**Problem.** Recover the on-top pair density $n_2(\mathbf r,\mathbf r)$ of a two-electron atom from its value $n_2^\mu$ for the interaction $\operatorname{erf}(\mu s)/s$. Examine the limits and model Li⁺ in cc-pVTZ.

Use atomic units, the nonrelativistic singlet ground state and nuclear charge $Z\ge1$. The electron separation is $s$; $r$ is the distance from the nucleus.

**(a) Dimensional analysis.** Measuring lengths in $1/Z$ and energies in $Z^2$ turns the interaction into $Z^{-1}\operatorname{erf}(\mu s/Z)/s$. Hence

$$n_2^\mu=Z^6\,\mathcal F(Zr,\mu/Z,1/Z).$$

The range $1/\mu$ crosses the orbital size at $\mu=Z$.

**(b) Large $\mu$.** Let $\mu\gg Z$ and $\mu r\gg1$. The spherically averaged Coulomb wavefunction, divided by its contact value, is $1+s/2+\dots$ (Kato). On the same scale, write the erf wavefunction as $1+s/2+\delta$. The relative kinetic operator is $-\nabla^2$, so at leading order

$$\nabla^2\delta=-\frac{\operatorname{erfc}\mu s}{s}.$$

The regular, decaying solution is

$$\delta=\frac{\operatorname{erf}\mu s}{4\mu^2s}-\frac s2\operatorname{erfc}\mu s+\frac{e^{-\mu^2s^2}}{2\sqrt\pi\,\mu},\qquad\delta(0)=\frac1{\sqrt\pi\,\mu}.$$

The next term needs the Green function of $-\nabla^2+1/s$. Cancelling the $s^{-2}$ terms in its equation gives $4\pi G(0,s)=1/s+\ln s+O(1)$; nuclear attraction and centre-of-mass motion are less singular. Removing $\operatorname{erfc}(\mu s)/s$ therefore changes the contact amplitude by the fraction

$$\Delta=\int_0^\infty[1+s\ln s+O(s)]\operatorname{erfc}(\mu s)\,ds=\frac1{\sqrt\pi\,\mu}-\frac{\ln\mu}{4\mu^2}+O(\mu^{-2}),$$

using $\int_0^\infty x\operatorname{erfc}x\,dx=1/4$. Second order adds $\int_0^\infty\delta\operatorname{erfc}(\mu s)\,ds=O(\mu^{-2})$. Inverting $n_2^\mu=(1+\Delta)^2n_2$ at fixed $Z$ and $r$,

$$\boxed{n_2=g\,n_2^\mu\left[1+\frac{\ln\mu}{2\mu^2}+O(\mu^{-2})\right],\qquad g=\left(1+\frac2{\sqrt\pi\,\mu}\right)^{-1}.}$$

**(c) Small $\mu$.** Expand:

$$\frac{\operatorname{erf}\mu s}{s}=\frac{2\mu}{\sqrt\pi}-\frac{2\mu^3s^2}{3\sqrt\pi}+\dots,\qquad g=\frac{\sqrt\pi\,\mu}2-\frac{\pi\mu^2}4+\dots$$

The constant leaves the state unchanged, so by (a) $n_2^\mu$ departs from its noninteracting value at relative order $\mu^3/Z^4$. Thus $gn_2^\mu$ tends to zero instead of $n_2$. The regimes of $g$ cross at $\mu=2/\sqrt\pi$ = 1.13 bohr⁻¹, where $g=1/2$.

**(d) Local $\mu$.** Let $P$ project onto the pair space of basis $B$, and take $\psi_0=\varphi(r_1)\varphi(r_2)$ with $\varphi\propto e^{-Zr}$. Define $W^B(r)$ as the contact value of $P(\psi_0/s)/\psi_0$. Assume that the basis acts like the erf interaction with the same contact value, $2\mu^B/\sqrt\pi=W^B$. Its on-top density $n_2^B$ is then extrapolated to $g(\mu^B(r))\,n_2^B$.

Model cc-pVTZ as radially complete, with angular momenta up to an assumed $L$ = 3. Then $P$ truncates the Laplace expansion of $1/s$, each term of which equals $1/r$ at contact:

$$W^B=\frac{L+1}r,\qquad\mu^B=\frac{\sqrt\pi(L+1)}{2r},\qquad g=\frac1{1+r/r_c},\qquad r_c=\frac{\pi(L+1)}4.$$

Hence $g\simeq1-r/r_c$ for $r\ll r_c$, and $g\simeq r_c/r-(r_c/r)^2$ for $r\gg r_c$. The premises of (b) become $L+1\gg1$ and $r\ll r_Z=\sqrt\pi(L+1)/(2Z)$.

**(e) Scaling with $Z$ and $L$.** Assume $n_2^B\propto e^{-4Zr}$. With $x=4Zr$ and $\epsilon=1/[\pi Z(L+1)]$, extrapolation multiplies the integrated on-top density by

$$\bar g=\frac12\int_0^\infty\frac{x^2e^{-x}}{1+\epsilon x}\,dx=\frac1{2\epsilon}-\frac1{2\epsilon^2}+\frac{e^{1/\epsilon}E_1(1/\epsilon)}{2\epsilon^3},$$

where $E_1$ is the exponential integral. For small $\epsilon$, expanding the denominator gives $\bar g=1-3\epsilon+12\epsilon^2+\dots$ For large $\epsilon$, outside the premises of (b), the first two closed-form terms lead.

The decreasing function $\bar g$ crosses $1/2$ at $\epsilon$ = 0.394, or $Z(L+1)$ = 0.809. Since $Z(L+1)\ge1$, every ion in this model has $\bar g>1/2$.

This bound is seen in the plot of the closed form for $\bar g$ against $Z$ at several fixed $L$, including the cc-pVTZ value $L$ = 3. The lowest value, $\bar g$ = 0.549, occurs at $Z=1$ and $L=0$, outside the premises of (b). Because $\bar g$ depends only on $Z(L+1)$, a larger charge and a larger basis act alike: both raise it towards 1 and reduce the correction.

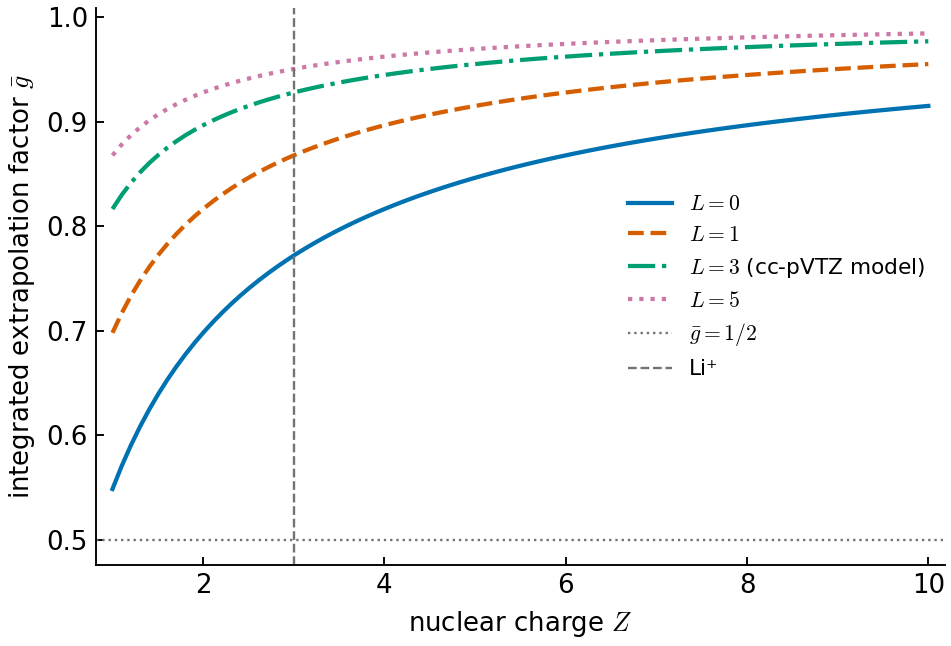

**(f) Li⁺.** For $Z$ = 3, the model gives:

| Quantity | Value |
|---|---|
| $\epsilon$ | 0.0265 |
| Mean coalescence radius $3/(4Z)$ | 0.250 bohr |
| $\mu^B$ at that radius | 14.2 bohr⁻¹ |
| $r_Z$ | 1.18 bohr |
| $r_c$ | 3.14 bohr |
| Fraction of integrated $n_2^B$ beyond $r_Z$ | 8.0 × 10⁻⁵ |
| $\bar g$ | 0.9279 |
| $1-3\epsilon+12\epsilon^2$ | 0.9289 |

Extrapolation lowers the integrated on-top density by 7.21%. These values belong to the radially complete model, not to the contracted Gaussian set. With $\varphi$ as the sole basis function, $W^B=\langle1/s\rangle=5Z/8$ instead. This gives $g$ = 0.596 and $\mu^B$ = 1.66 bohr⁻¹, which is below $Z$ and outside the premises of (b).